# Clamped silicon nanobeam under high tension: bending correction to the string frequencies

## Problem

A strained silicon nanobeam is clamped at both ends and vibrates in vacuum, normal to the chip plane. Its axis lies along [100], its width and thickness along the other two cube axes.

| Quantity | Value |
|---|---|
| Length $L$ between clamps | 2 mm |
| Width $b$ | 400 nm |
| Thickness $h$ | 100 nm |
| Axial elastic strain $\varepsilon$ | 0.008 |
| Elastic constant $C_{11}$ of Si | 165.64 GPa |
| Elastic constant $C_{12}$ of Si | 63.94 GPa |
| Mass density $\rho$ (assumed) | 2300 kg/m³ |

The elastic constants are compiled values (Oses 2018). The dimensions are those of the strained, clamped beam.

1. Find the tension $N$, the bending stiffness $EI$ and the ratio $\eta=\sqrt{EI/(NL^2)}$.
2. Derive the frequencies through second order in $\eta$.
3. Evaluate the shifts from the ideal string frequencies for modes 1, 10 and 50.
4. Find the mode number at which the bending stiffness along the span shifts the frequency as much as the first-order effect of the clamps.

**Premises.** The beam is uniform and linearly elastic, and obeys Euler–Bernoulli theory. Its tension stays constant during the motion. Damping and rotary inertia are left out, and the clamps are rigid.

## Solution

### 1. Tension, stiffness and the small ratio

The side faces are free, so the stress is uniaxial. With axial strain $\varepsilon$ and lateral strain $\varepsilon_\perp$, Hooke's law for a cubic crystal reads

$$\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_\perp,\qquad 0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_\perp .$$

Eliminating $\varepsilon_\perp$ gives Young's modulus along [100]:

$$E=\frac{\sigma}{\varepsilon}=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}} .$$

Its value is 130 GPa, and the stress $E\varepsilon$ is 1.04 GPa. The cross-section has $A=bh$ and $I=bh^3/12$. Therefore:

- $N=E\varepsilon A$ = 4.16 × 10⁻⁵ N
- $EI$ = 4.33 × 10⁻¹⁸ N m²

In the ratio $\eta$ the modulus and the width cancel:

$$\eta=\sqrt{\frac{EI}{NL^2}}=\frac{h}{L\sqrt{12\,\varepsilon}} .$$

This gives $\eta$ = 1.61 × 10⁻⁴, a pure number. The corresponding length $\ell=\eta L=\sqrt{EI/N}$ is 323 nm.

### 2. From the beam equation to the frequencies

The transverse force balance on a slice of the beam is

$$\rho A\,\frac{\partial^2 w}{\partial t^2}=N\frac{\partial^2 w}{\partial X^2}-EI\frac{\partial^4 w}{\partial X^4}.$$

Measure position from midspan as $x=X/L$, so that the clamps sit at $x=\pm\tfrac12$. For motion at angular frequency $\omega$, division by $N/L^2$ gives

$$\eta^2w''''-w''=\Lambda^2w,\qquad \Lambda=\omega L\sqrt{\rho A/N}.$$

The solutions are $\cos kx$, $\sin kx$, $\cosh qx$ and $\sinh qx$, with

$$\Lambda=k\sqrt{1+\eta^2k^2},\qquad q^2=k^2+\frac1{\eta^2}.$$

**Clamping conditions.** Both $w$ and $w'$ vanish at $x=\pm\tfrac12$. An even mode shape that already satisfies $w=0$ there is

$$w=\frac{\cos kx}{\cos(k/2)}-\frac{\cosh qx}{\cosh(q/2)} .$$

Its zero slope at the clamp requires $k\tan(k/2)=-q\tanh(q/2)$. The same steps with $\sin kx$ and $\sinh qx$ give $k\cot(k/2)=q\coth(q/2)$ for odd mode shapes.

Since $q>1/\eta$, both $\tanh(q/2)$ and $\coth(q/2)$ differ from 1 by an amount of order $e^{-1/\eta}$ or less. This vanishes faster than any power of $\eta$ as $\eta\to0$, so it does not enter the power series. Setting both functions to 1 merges the two conditions into one:

$$k=n\pi+2\arctan\frac{k}{q},\qquad n=1,2,3,\dots$$

Odd $n$ belongs to even mode shapes, and even $n$ to odd ones.

**One root for each $n$.** Put $z=\eta k$, so that $k/q=z/\sqrt{1+z^2}$. Then

$$\frac{d}{dk}\left(k-2\arctan\frac kq\right)=1-\frac{2\eta}{\sqrt{1+z^2}\,(1+2z^2)}\ \ge\ 1-2\eta .$$

For $\eta<\tfrac12$ the bracket rises steadily from zero at $k=0$, and it passes each value $n\pi$ once.

**Expansion.** For small $z$,

$$\arctan\frac{z}{\sqrt{1+z^2}}=z-\frac56z^3+\dots$$

At fixed $n$ the cubic term is of order $\eta^3$. Through second order the condition is thus $k=n\pi+2\eta k$, or

$$k=\frac{n\pi}{1-2\eta}=n\pi\,(1+2\eta+4\eta^2+\dots).$$

Inserting this in $\Lambda=k(1+\tfrac12\eta^2k^2+\dots)$ gives the result:

$$\boxed{\;\omega_n=\frac{n\pi}{L}\sqrt{\frac{N}{\rho A}}\left[1+2\eta+\left(4+\frac{n^2\pi^2}{2}\right)\eta^2+O(\eta^3)\right]\;}$$

It holds for fixed $n$ as $\eta\to0$; both $\eta$ and $n\pi\eta$ must be small.

**Origin of the terms.** Close to a clamp, let $s$ be the distance from it. To leading order the inertia term drops out over the length $\ell$, leaving $\ell^2w''''=w''$. The solution with $w=w'=0$ at $s=0$ that joins a straight string of slope $\theta$ is

$$w=\theta\left(s-\ell+\ell e^{-s/\ell}\right).$$

Outside this layer the string points back to a zero at $s=\ell$. Each clamp therefore shortens the vibrating string by $\ell$, and the effective length is $L(1-2\eta)$. This yields the terms $2\eta$ and $4\eta^2$. The term $n^2\pi^2\eta^2/2$ comes from the factor $\sqrt{1+\eta^2k^2}$, which is the bending stiffness along the span.

### 3. Frequencies in hertz

The ideal string has

$$f_n^{(0)}=\frac{n}{2L}\sqrt{\frac{N}{\rho A}}=\frac{n}{2L}\sqrt{\frac{E\varepsilon}{\rho}} .$$

The wave speed $\sqrt{E\varepsilon/\rho}$ is 673 m/s. Multiplying $f_n^{(0)}$ by each term of the bracket gives the shifts below, each rounded separately.

| $n$ | $f_n^{(0)}$ (kHz) | $2\eta f_n^{(0)}$ (Hz) | $4\eta^2f_n^{(0)}$ (Hz) | $\tfrac12n^2\pi^2\eta^2f_n^{(0)}$ (Hz) | Total shift (Hz) |
|---|---|---|---|---|---|
| 1 | 168 | 54.3 | 0.0175 | 0.0216 | 54.3 |
| 10 | 1680 | 543 | 0.175 | 21.6 | 564 |
| 50 | 8410 | 2710 | 0.876 | 2700 | 5410 |

For the fundamental mode, the frequency rises from 168.125 kHz to 168.180 kHz. The values in hertz belong to the model beam, because they rest on the assumed density. The fractional shifts do not depend on $\rho$.

**Check at $n=50$.** Here $n\pi\eta$ = 0.0253. Solving the clamping condition for odd mode shapes, $k\cot(k/2)=q\coth(q/2)$, numerically with the hyperbolic function kept in full gives a fractional shift of 6.4422 × 10⁻⁴. The series gives 6.4413 × 10⁻⁴.

### 4. Where the two effects are equal

Equating the first-order clamping term to the stiffness term along the span gives

$$2\eta=\frac{n^2\pi^2\eta^2}{2}\quad\Longrightarrow\quad n_\times=\frac{2}{\pi\sqrt{\eta}} .$$

For this beam $n_\times$ = 50.1. The clamping term is the larger one up to mode 50, and the stiffness term is the larger one from mode 51 on, within the range where $n\pi\eta$ is small.

Which of the two effects governs the shift of a given mode? The plot shows the fractional shift from the ideal string frequency through second order, with its first-order clamping term and its stiffness term, against mode number at fixed $\eta$ = 1.61 × 10⁻⁴; the lines are continuous guides through the integer modes. The total follows the constant clamping term at low $n$ and bends towards the rising stiffness term beyond the crossing at $n_\times$.

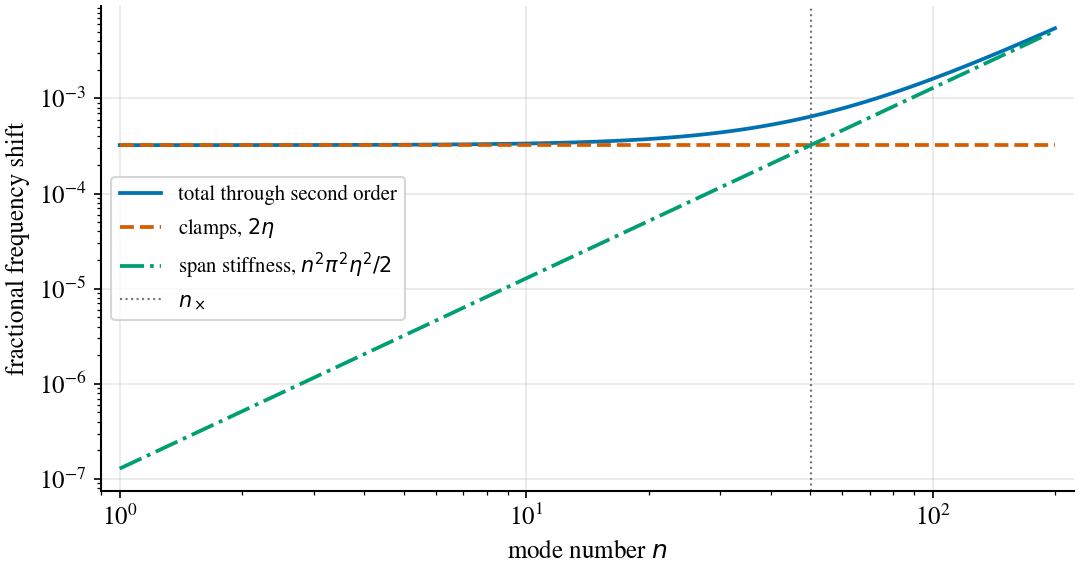

## Answer

- The small ratio is $\eta$ = 1.61 × 10⁻⁴, and each clamp shortens the string by 323 nm.
- The fundamental frequency of the model beam is 168.180 kHz, which is 54.3 Hz above the ideal string value.
- The clamping and stiffness terms cross at $n_\times$ = 50.1.